# Lanczos step counts: limits and scaling

## The bound

I take a Hermitian $H$ with eigenvalues $E_1<E_2\le\dots\le E_n$, gap $\Delta=E_2-E_1$ and width $W=E_n-E_1>\Delta$, and assume arithmetic without rounding. The unit start vector $v$ has eigenbasis components $c_i$, with $|c_1|=\cos\phi$ and $0<t=\tan\phi<\infty$.

After $m=k+1$ Lanczos steps, the lowest Ritz value $\theta_1$ minimises the Rayleigh quotient of $p(H)v$ over polynomials of degree at most $k$. Hence, for any such $p$ with $p(E_1)\ne0$,

$$0\le\theta_1-E_1\le\frac{\sum_{i\ge2}(E_i-E_1)|c_ip(E_i)|^2}{|c_1p(E_1)|^2}\le Wt^2\max_{i\ge2}\left|\frac{p(E_i)}{p(E_1)}\right|^2.$$

The map $x=(E_n+E_2-2E)/(E_n-E_2)$ sends $[E_2,E_n]$ onto $[-1,1]$ and $E_1$ to $1+2g$, where $g=\Delta/(W-\Delta)$. Choosing the Chebyshev polynomial $p=T_k(x)$, bounded by 1 on that interval, gives the Kaniel–Paige–Saad bound:

$$\frac{\theta_1-E_1}{W}\le B=\left[\frac{\tan\phi}{T_{m-1}(1+2g)}\right]^2=\frac{t^2}{\cosh^2ka},$$

$$a=2\,\mathrm{arsinh}\sqrt g=2\,\mathrm{artanh}\sqrt{\Delta/W}.$$

Choosing $p=x^k$ gives the power method with shift $(E_2+E_n)/2$. Its bound is $t^2e^{-2kb}$, with $b=\ln(1+2g)=2\,\mathrm{artanh}(\Delta/W)$.

## Dimensions and limits

Shifting or rescaling $H$ leaves the Krylov space unchanged. The energy unit therefore drops out, and $B$ contains three pure numbers: $k$, $g$ and $t$.

**Steps.** Expanding the hyperbolic cosine, I find

$$\frac B{t^2}=\begin{cases}1-(ka)^2+\dots,&ka\ll1,\\4e^{-2ka}\,(1-2e^{-2ka}+\dots),&ka\gg1.\end{cases}$$

A plateau crosses over to exponential decay near $k=1/a$.

**Gap.** The rates expand as follows, with the crossover at $g$ of order one.

| Rate | $g\ll1$ | $g\gg1$ |
|---|---|---|
| $a$ | $2\sqrt g\,(1-g/6+\dots)$ | $\ln4g+1/(2g)+\dots$ |
| $b$ | $2g\,(1-g+\dots)$ | $\ln2g+1/(2g)+\dots$ |

For small $g$, beyond the plateau, the bound decays as $e^{-4k\sqrt g}$ to leading order in the exponent. For large $g$, $a/b\to1$.

**Overlap.** For a target error $\varepsilon W$, I set $y=t/\sqrt\varepsilon$. If $y\le1$, the start vector suffices. Otherwise it suffices that $k$ reach

$$k_L=\frac{\mathrm{arcosh}\,y}{a}\quad\text{(Lanczos)},\qquad k_P=\frac{\ln y}{b}\quad\text{(power)}.$$

Near threshold, $\mathrm{arcosh}\,y=\sqrt{2(y-1)}\,[1-(y-1)/12+\dots]$; for large $y$ it is $\ln2y-1/(4y^2)+\dots$. At fixed $y$ and small $g$, therefore, $k_L\propto\sqrt{W/\Delta}$ while $k_P\propto W/\Delta$.

## Heisenberg ring

For $H=J\sum_i\mathbf S_i\cdot\mathbf S_{i+1}$, with $J>0$ and an even number $N\ge4$ of spins 1/2, I assume as a model the leading large-$N$ Bethe-ansatz forms

$$W=NJ\ln2,\qquad\Delta=\frac{\pi^2J}{2N}.$$

Then $J$ cancels: $\sqrt{\Delta/W}=N_0/N$, with $N_0=\pi/\sqrt{2\ln2}$ = 2.67. I also assume $\cos^2\phi=2^{-N}$, the mean for an isotropic random start, so $t^2=2^N-1$. Expanding at fixed $\varepsilon$,

$$k_L=\frac{N}{4N_0}\left[N\ln2+\ln\frac4\varepsilon\right]\left[1-\frac{N_0^2}{3N^2}+O(N^{-4})\right],$$

$$k_P=\frac{N^2}{4N_0^2}\left[N\ln2+\ln\frac1\varepsilon\right]\left[1+O(N^{-4})\right].$$

For $\varepsilon$ = 10⁻¹⁰, the unexpanded formulas give these model values, with $k_L$ and $k_P$ rounded up:

| $N$ | $g$ | $1/a$ | $k_L$ | $k_P$ |
|---|---|---|---|---|
| 16 | 0.0286 | 2.97 | 53 | 307 |
| 32 | 0.00700 | 5.98 | 140 | 1626 |
| 64 | 0.00174 | 12.0 | 413 | 9693 |

The overlap and tolerance terms in $k_L$ balance at $N_*=\log_2(4/\varepsilon)$ = 35.2. For $N_0\ll N\ll N_*$ the tolerance dominates, giving $k_L\propto N$ and $k_P\propto N^2$. For $N\gg N_*$ the shrinking overlap adds one power: $k_L\propto N^2$ and $k_P\propto N^3$. The ratio of sufficient counts $k_P/k_L$ then approaches $N/N_0=\sqrt{W/\Delta}$.

The Lanczos count bends gradually from its tolerance term $N\ln(4/\varepsilon)/(4N_0)$ towards its overlap term $N^2\ln2/(4N_0)$, the two straight lines that cross at $N_*$ on the logarithmic axes. The curves for $k_L$ and $k_P$ are the unexpanded formulas for the model ring at $\varepsilon$ = 10⁻¹⁰. The power-method count steepens over the same range of $N$, but rises faster by about one power throughout, so the ratio $k_P/k_L$ keeps growing.

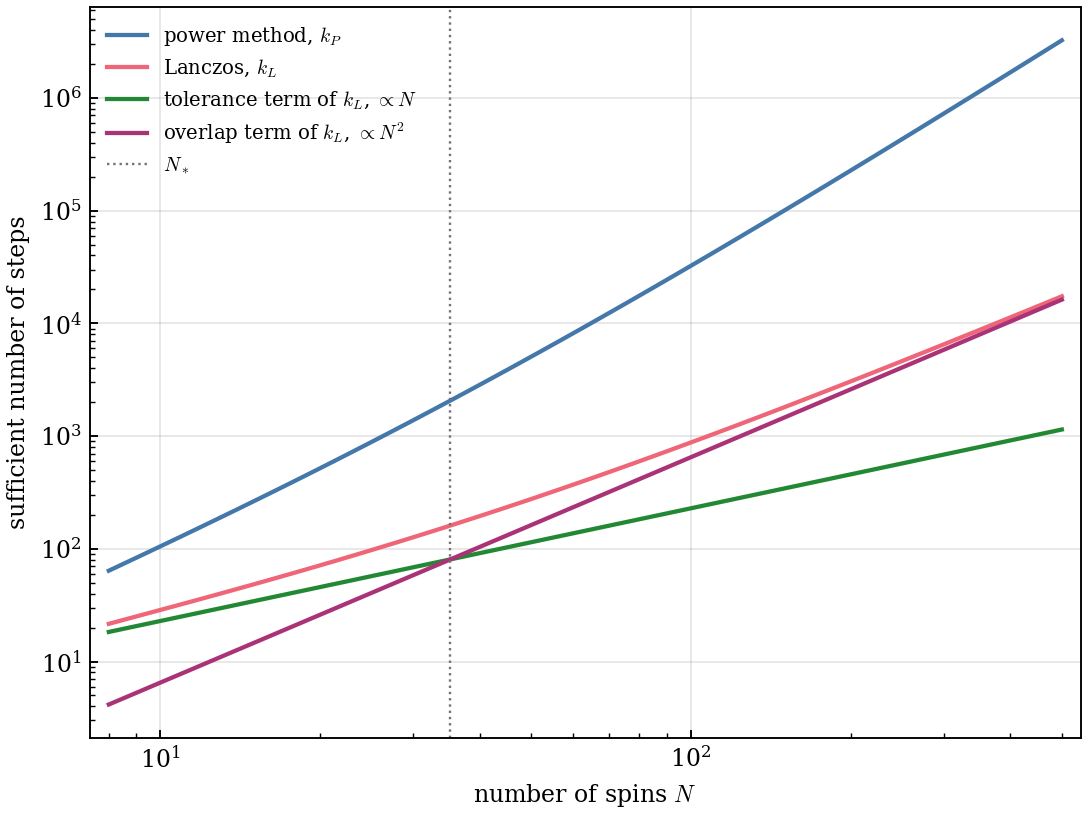

